POLARISATION CONVERSION BY A GUIDE WITH TILTED MODAL AXES

Conventions and premises

The guide runs along z; x is horizontal and y vertical. Fields vary as exp[i(βz − ωt)]. The vacuum wavelength is λ, and k = 2π/λ. Angles in the cross-section are counted from x towards y, in radians unless marked °. Matrices are written row by row. I is the unit matrix and ᵀ marks a transpose.

The transverse electric field is ψ(x, y) a(z). The profile ψ is real, with ∫ψ² dx dy = 1. The column a = (a_x, a_y) is the Jones vector, scaled so that |a_x|² and |a_y|² are the powers in the two polarisations.

Premise 1 (section). Between z = 0 and z = L the guide is uniform and lossless. Its two modes share the profile ψ and are linearly polarised along the orthogonal axes

e₁ = (cos φ, sin φ), e₂ = (−sin φ, cos φ).

Their propagation constants are β₁ > β₂. The tilt φ is defined modulo 180°.

Premise 2 (junctions). The input and output guides have modes polarised along x and y, the input axes. The vector a crosses each junction unchanged: no reflection, no radiation, no excitation of further modes.

Notation: Δβ = β₁ − β₂, β_av = (β₁ + β₂)/2, retardation Γ = ΔβL. The beat length is 2π/Δβ. The half-beat length is L_π = π/Δβ.

Problem 1. Transfer matrix

Find the matrix T with a(L) = T a(0). Show that it conserves power.

Solution. Resolve the input along e₁ and e₂, advance each part by its own phase, and add:

T = exp(iβ₁L) e₁e₁ᵀ + exp(iβ₂L) e₂e₂ᵀ.

The double-angle formulas give e₁e₁ᵀ = (I + M)/2 and e₂e₂ᵀ = (I − M)/2, with

M(φ) = [[cos 2φ, sin 2φ], [sin 2φ, −cos 2φ]]. (1)

Take out the mean phase:

T = exp(iβ_av L) [cos(Γ/2) I + i sin(Γ/2) M(φ)]. (2)

M is real and symmetric, and M² = I. The product of T with its conjugate transpose is therefore [cos²(Γ/2) + sin²(Γ/2)] I = I. T is unitary and the total power is conserved.

Problem 2. Converted fraction

Unit power enters polarised along x. Find the fraction η that leaves polarised along y, and the residual left along x.

Solution. Apply (2) to a(0) = (1, 0) and drop the common phase:

a_x = cos(Γ/2) + i cos 2φ sin(Γ/2),
a_y = i sin 2φ sin(Γ/2).

The squared moduli are

η = sin²(2φ) sin²(ΔβL/2), (3)
1 − η = cos²(Γ/2) + cos²(2φ) sin²(Γ/2). (4)

The two off-diagonal elements of T are equal, so (3) also gives the conversion from y to x.

The two factors of (3) have separate origins. The input excites the modes with amplitudes cos φ and −sin φ. Their y components are +sin φ cos φ and −sin φ cos φ, which cancel at z = 0. The tilt fixes the size of these two contributions. The retardation fixes how far their cancellation is undone.

Problem 3. Complete conversion

Find all φ and L that give η = 1. Describe the output at whole multiples of L_π, and at L_π/2 for φ = 45°.

Solution. Each factor in (3) lies between 0 and 1, so both must equal 1. The first requires cos 2φ = 0. The second requires Γ to be an odd multiple of π. Hence

φ = ±45° and L = (2p + 1)L_π, p = 0, 1, 2, … (5)

The two signs describe the same pair of axes, with the two modes exchanged. For any other tilt the largest conversion over all lengths is the ceiling sin²(2φ) < 1.

At an odd multiple of L_π, T equals M(φ) up to a phase. Since Me₁ = e₁ and Me₂ = −e₂, M is the reflection in the axis e₁. An x input leaves as (cos 2φ, sin 2φ): linear, at the angle 2φ. It lies along y when φ = ±45°.

At an even multiple of L_π, T is I up to a phase. The input state returns and η = 0.

At L = L_π/2 and φ = 45°, the output is (1, i)/√2 up to a phase. It is circular, and η = 1/2.

Problem 4. Coupled-mode form

Write the propagation as da/dz = iBa with B = [[β_x, κ], [κ, β_y]]. Express φ, Δβ and η through the elements of B.

Solution. Differentiate the first form of T in Problem 1 with respect to length:

B = β₁e₁e₁ᵀ + β₂e₂e₂ᵀ = β_av I + (Δβ/2) M(φ). (6)

Comparison of elements gives β_x − β_y = Δβ cos 2φ and 2κ = Δβ sin 2φ. As one complex equation,

Δβ exp(2iφ) = β_x − β_y + 2iκ. (7)

Any real symmetric B with distinct eigenvalues thus defines a section obeying Premise 1. The modulus of (7) is Δβ = √[(β_x − β_y)² + 4κ²], and (3) becomes

η = (2κ/Δβ)² sin²(ΔβL/2). (8)

Conversion needs a coupling κ ≠ 0. Complete conversion also needs β_x = β_y; then L_π = π/(2|κ|).

Problem 5. Small errors

A section meant to satisfy (5) has the tilt φ = 45° + ε and the retardation Γ = (2p + 1)π(1 + ρ). Find the residual to second order in ε and ρ.

Solution. Here sin 2φ = cos 2ε and sin(Γ/2) = ±cos[(2p + 1)πρ/2]. From (3),

η = cos²(2ε) cos²[(2p + 1)πρ/2]. (9)

Expand both factors:

1 − η ≈ 4ε² + [(2p + 1)πρ/2]². (10)

There is no term in ερ, so one error cannot cancel the other. A given relative error ρ in ΔβL costs least at p = 0. For p = 0 and ε = 0, an allowed residual r permits |ρ| ≤ 2√r/π to this order.

Problem 6. Field at a dielectric wall

To obtain B from the shape of the guide, adopt a third premise.

Premise 3 (strong confinement). A core of index n₁ lies in a uniform cladding of index n₂ < n₁. Both media are isotropic, lossless and non-magnetic. Put

q = k²n₁² − β², γ = k√(n₁² − n₂²).

Work to first order in √q/γ, taken as small. Each wall is treated as a flat interface, and corner corrections are dropped.

Find the boundary condition that the cladding imposes on the transverse field E in the core.

Solution. Let u be the coordinate along the outward normal and s the arc length along the wall. With ∇² the transverse Laplacian, each Cartesian component obeys ∇²E + qE = 0 in the core and ∇²E = (γ² − q)E in the cladding. Variation along the wall has the scale 1/√q. To the order kept, the outer field therefore decays as exp(−γu).

Four quantities are continuous across the wall:

• the tangential component E_s;
• the normal displacement, proportional to n²E_u;
• ∂E_u/∂u + ∂E_s/∂s, which equals −iβE_z because the field has zero divergence in each medium;
• ∂E_s/∂u − ∂E_u/∂s, which is proportional to H_z by Faraday's law.

Use the first two to eliminate the outer values from the last two. For the values just inside the wall,

∂E_u/∂u = −γ(n₁/n₂)² E_u,
∂E_s/∂u = −γE_s − [(n₁/n₂)² − 1] ∂E_u/∂s.

The first equation makes E_u on the wall a first-order quantity. The last term of the second then changes E_s at second order and is dropped. Thus

E_s = −d∥ ∂E_s/∂u, E_u = −d⊥ ∂E_u/∂u, (11)

with d∥ = 1/γ and d⊥ = (n₂/n₁)²/γ. Each inner component, continued in a straight line, vanishes at its own depth beyond the wall. The two depths differ by

Δd = d∥ − d⊥ = √(n₁² − n₂²)/(kn₁²) > 0.

Let the wall run at the angle θ to x, with tangent τ = (cos θ, sin θ). Then ττᵀ = [I + M(θ)]/2, and (11) reads

E = −D ∂E/∂u, D = d⊥I + Δd ττᵀ = d_av I + (Δd/2) M(θ), (12)

where d_av = (d∥ + d⊥)/2.

Problem 7. Modal axes from the walls

Let ψ be the lowest normalised solution of ∇²ψ + q₀ψ = 0 in the core with ψ = 0 on the walls. Put β₀ = √(k²n₁² − q₀). Find Δβ and φ to first order.

Solution. At zeroth order D = 0, so both components of E vanish on the walls. Then E = ψa with arbitrary a, and both polarisations have the propagation constant β₀. The first-order condition (12) selects a. Apply Green's second identity to the core:

∫(ψ∇²E − E∇²ψ) dx dy = ∮(ψ ∂E/∂u − E ∂ψ/∂u) ds.

The left side is (q₀ − q)∫ψE dx dy, which is (q₀ − q)a to first order. On the right ψ = 0 and, to first order, E = −Da ∂ψ/∂u. With the wall weight W = (∂ψ/∂u)²,

(q₀ − q) a = (∮DW ds) a. (13)

Now q₀ − q = β² − β₀² ≈ 2β₀(β − β₀). The modes are therefore the eigenvectors, and their propagation constants the eigenvalues, of

B = β₀I + (1/(2β₀)) ∮DW ds.

This matrix is real and symmetric. When its eigenvalues differ, the leading-order fields are two orthogonal linear polarisations with one profile, as Premise 1 requires. Insert (12) and compare the traceless part with (6):

Δβ exp(2iφ) = (Δd/(2β₀)) ∮exp(2iθ) W ds. (14)

Each wall element contributes a complex number whose argument is twice its own direction. The modulus of the sum gives the splitting. Half its argument gives the axis of the mode with the larger β.

Problem 8. Mirror symmetry

What does (14) give for a core with (a) a vertical or horizontal mirror line, (b) a mirror line at 45°?

Solution. The lowest solution ψ is non-degenerate and has no node, so it is even under any mirror symmetry of the core. Mirror-image wall elements have equal W.

(a) The mirror takes θ to −θ, modulo 180°. The terms sin 2θ cancel in pairs. By (7), κ = 0, and by (8), η = 0 at every length. A symmetric trapezoid with two equally angled sidewalls does not convert.

(b) The mirror takes θ to 90° − θ. The terms cos 2θ cancel in pairs, so β_x = β_y. If κ ≠ 0, the tilt is ±45°.

A converting core must lack both symmetries of (a). The symmetry (b), with κ ≠ 0, supplies the tilt that (5) demands.

Problem 9. Triangular core

A triangular core has area A and sides of length ℓ_j at angles θ_j, with j = 1, 2, 3. Evaluate (14) without finding ψ.

Solution. The direction θ is constant on each side, so three integrals are needed: J_j = ∫W ds along side j. Find each by calculating one change of q₀ in two ways.

Move side j outward, parallel to itself, by a small distance ξ. The new lowest solution vanishes at the depth ξ beyond the old side. That is condition (12) with D = ξI on side j and D = 0 on the others. By (13), q₀ falls by ξJ_j.

The new triangle is also similar to the old one. Its altitude on side j has grown from H_j to H_j + ξ, where A = ℓ_jH_j/2. Since q₀ scales as the inverse square of the size, it falls by 2q₀ξ/H_j. Equate the two changes:

J_j = 2q₀/H_j = q₀ℓ_j/A. (15)

The mean of W is the same on all three sides. Equation (14) becomes

Δβ exp(2iφ) = [Δd q₀/(2β₀A)] Σ ℓ_j exp(2iθ_j). (16)

The prefactor is real and positive. In this model the tilt of a triangular core is therefore fixed by its shape, and is independent of its size, the indices and the wavelength.

Problem 10. One vertical wall and one angled wall

The core has corners (0, 0), (w, 0) and (w, h). Its angled wall rises at the angle α to the base, with tan α = h/w and 0 < α < 90°. Find (a) φ and Δβ, (b) the ceiling on η, (c) the range of α in which the ceiling reaches a target η₀ between 0 and 1.

Solution. (a) Let c be the length of the angled wall. The base has length c cos α and θ = 0. The vertical wall has length c sin α and θ = 90°. The angled wall has θ = α. The sum in (16) is

c (cos α − sin α + cos 2α + i sin 2α).

Put σ = cos α + sin α, so that 1 < σ ≤ √2. The perimeter is P = c(1 + σ). Since cos 2α = σ(cos α − sin α) and sin 2α = (σ + 1)(σ − 1), the sum factorises:

Σ ℓ_j exp(2iθ_j) = P [cos α − sin α + i(σ − 1)].

With (cos α − sin α)² = 2 − σ², the bracket has the squared modulus 3 − 2σ. Hence

cos 2φ = (cos α − sin α)/√(3 − 2σ),
sin 2φ = (σ − 1)/√(3 − 2σ), (17)

Δβ = Δd q₀P√(3 − 2σ)/(2β₀A). (18)

(b) From (17), the ceiling is

sin²(2φ) = (σ − 1)²/(3 − 2σ). (19)

It equals 1 when cos 2φ = 0, that is, at α = 45°. There φ = 45°: the mode with the larger β is polarised along the angled wall. Differentiate the first line of (17) at this point, using 3 − 2√2 = (√2 − 1)²:

dφ/dα = √2/[2(√2 − 1)] = 1 + 1/√2.

Near α = 45° the modal axes turn faster than the wall.

(c) The ceiling (19) increases with σ. Setting it equal to η₀ gives a quadratic in σ − 1, whose positive root is √(η₀² + η₀) − η₀. Since σ = √2 cos(α − 45°), the range is

|α − 45°| ≤ arccos{[1 − η₀ + √(η₀² + η₀)]/√2}. (20)

Problem 11. Half-beat length at α = 45°

For w = h find ψ and q₀, check (15) on the base, and obtain L_π.

Solution. The core is the region 0 < y < x < h. Put X = πx/h and Y = πy/h, and take

ψ = (2/h)(sin X sin 2Y − sin 2X sin Y)
= (4/h) sin X sin Y (cos Y − cos X).

The second form vanishes on y = 0, on x = h and on y = x. It is positive inside, so ψ is the lowest solution. Each term of the first form has q₀ = 5π²/h². The integral of ψ² over the square of side h is 2, and the triangle holds half of it, so ψ is normalised.

On the base ∂ψ/∂y = (2π/h²)(2 sin X − sin 2X). Its square integrates to

(4π²/h⁴)(4 + 1)(h/2) = 10π²/h³.

Equation (15), with ℓ = h and A = h²/2, gives the same value.

In (18), P√(3 − 2σ) = (2 + √2)(√2 − 1)h = h√2. Therefore

Δβ = 5√2 π²Δd/(β₀h³), L_π = β₀h³/(5√2 πΔd). (21)

Problem 12. Sensitivity to size, wavelength and wall angle

The section of Problem 11 is cut to L = L_π. Find the residual caused by a small change of (a) h at fixed α, (b) λ at fixed indices, (c) α at fixed h.

Solution. Define g = 3 + q₀/β₀².

(a) The shape is unchanged, so ε = 0. From β₀² = k²n₁² − 5π²/h² follows d ln β₀/d ln h = q₀/β₀². Then (21) gives d ln Δβ/d ln h = −g.

(b) Again ε = 0. The depth Δd is proportional to λ, and d ln β₀/d ln λ = −k²n₁²/β₀² = −(1 + q₀/β₀²). So d ln Δβ/d ln λ = g − 1.

In these two cases (10) gives 1 − η ≈ (πρ/2)², with

ρ = −g δh/h or ρ = (g − 1) δλ/λ. (22)

(c) Both errors appear. Problem 10 gives the tilt error ε = (1 + 1/√2) δα. The base w = h cot α changes by δw/w = −2δα.

Exchanging w and h gives a mirror image of the triangle, with the same Δβ. At w = h each of the two lengths therefore carries half of the derivative found in (a): ∂ ln Δβ/∂ ln w = −g/2. Hence ρ = g δα, and (10) gives

1 − η ≈ [(2 + √2)² + (πg/2)²] δα². (23)

Problem 13. A gallium arsenide guide with angled etching

A gallium arsenide layer is etched vertically on one side and at the angle α on the other. The two walls meet at the top, and the resulting triangular core is embedded in a uniform cladding. The wavelength is 1550 nm.

Represent the guide by the model of Problem 10, with an assumed core index n₁ = 3.4, an assumed cladding index n₂ = 1.5 and an assumed thickness h = 3 µm. Take both indices as independent of wavelength. All results are those of this model under Premises 1 to 3.

(a) Choose α and the shortest length for complete conversion.
(b) Find η for sections of length 100, 200 and 300 µm at that angle.
(c) Tabulate the tilt and the ceiling against α.
(d) Find the tolerances for an allowed residual r = 0.01, taking one error at a time.

Solution. (a) By (5) and (17) the wall must be etched at α = 45°, so w = h. The quantities of Problems 6, 7 and 11 are

k = 4.05 µm⁻¹, γ = 12.4 µm⁻¹,
d∥ = 80.8 nm, d⊥ = 15.7 nm, Δd = 65.1 nm,
q₀ = 5.48 µm⁻², β₀ = 13.6 µm⁻¹.

The expansion parameter of Premise 3 is √q₀/γ = 0.19. Equation (21) gives

Δβ = 12.4 mm⁻¹, L_π = 254 µm.

The effective indices of the two modes differ by Δβ/k = 0.00306. A section of length L_π turns x polarisation into y polarisation, and y into x. At 507 µm the input state returns. At 761 µm conversion is complete again.

(b) With φ = 45°, (3) reduces to η = sin²[πL/(2L_π)]:

L = 100 µm: η = 0.337
L = 200 µm: η = 0.894
L = 300 µm: η = 0.919

The last section is longer than L_π, and part of its power has already returned to the input polarisation.

(c) From (17) and (19):

α = 40°: φ = 36.6°, ceiling 0.917
α = 45°: φ = 45.0°, ceiling 1.000
α = 50°: φ = 53.4°, ceiling 0.917
α = 55°: φ = 61.0°, ceiling 0.719
α = 60°: φ = 67.5°, ceiling 0.500

Each ceiling is reached at the half-beat length of that cross-section. If the length is chosen anew for each angle, (20) with η₀ = 1 − r allows |α − 45°| ≤ 1.7°.

(d) Now the nominal length is fixed at L_π. Here g = 3.03, and Problem 5 allows |ρ| ≤ 0.0637. A length error has ρ = δL/L_π; the other errors follow from (22) and (23). To second order in each error:

length: |δL| ≤ 16 µm
thickness, at α = 45°: |δh| ≤ 63 nm
wavelength: |δλ| ≤ 49 nm
wall angle, at fixed h: |δα| ≤ 0.98°

The angle tolerance is tighter than in (c), because at fixed length an angle error lowers both factors of η = sin²(2φ) sin²(ΔβL/2). The model guide converts completely with its wall at 45° and a length of 254 µm, and keeps the residual within 0.01 for a wall error of up to about 1°.

The wall angle α is varied in the plot, at h = 3 µm and λ = 1550 nm, to compare two residuals: the second-order result (23) for the fixed length of 254 µm, and one minus the ceiling (19), which is reached when the length is chosen anew for each angle. Both vanish at α = 45°, but the first rises faster because a retardation error adds to the tilt error. They reach the allowed residual r = 0.01 at wall errors of 0.98° and 1.7°, respectively.

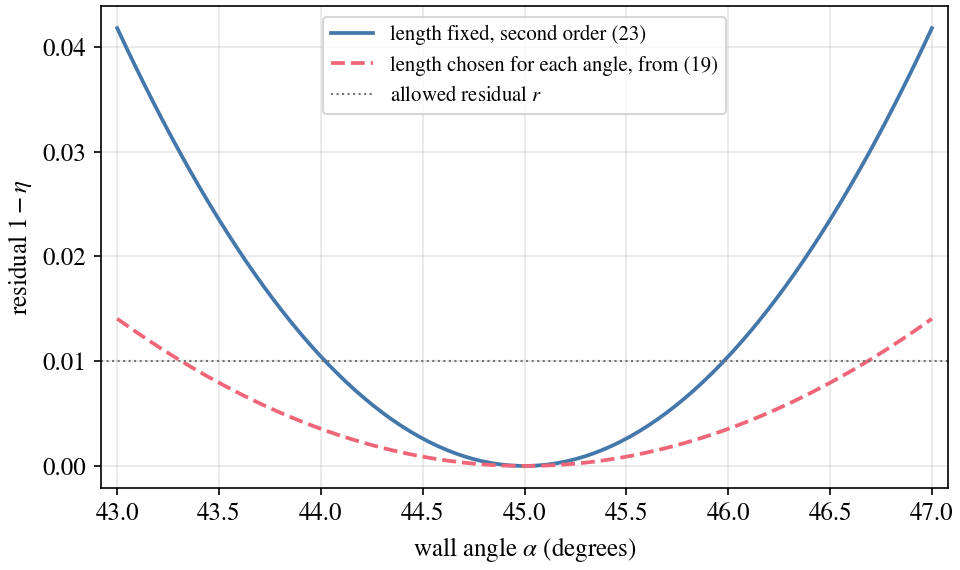

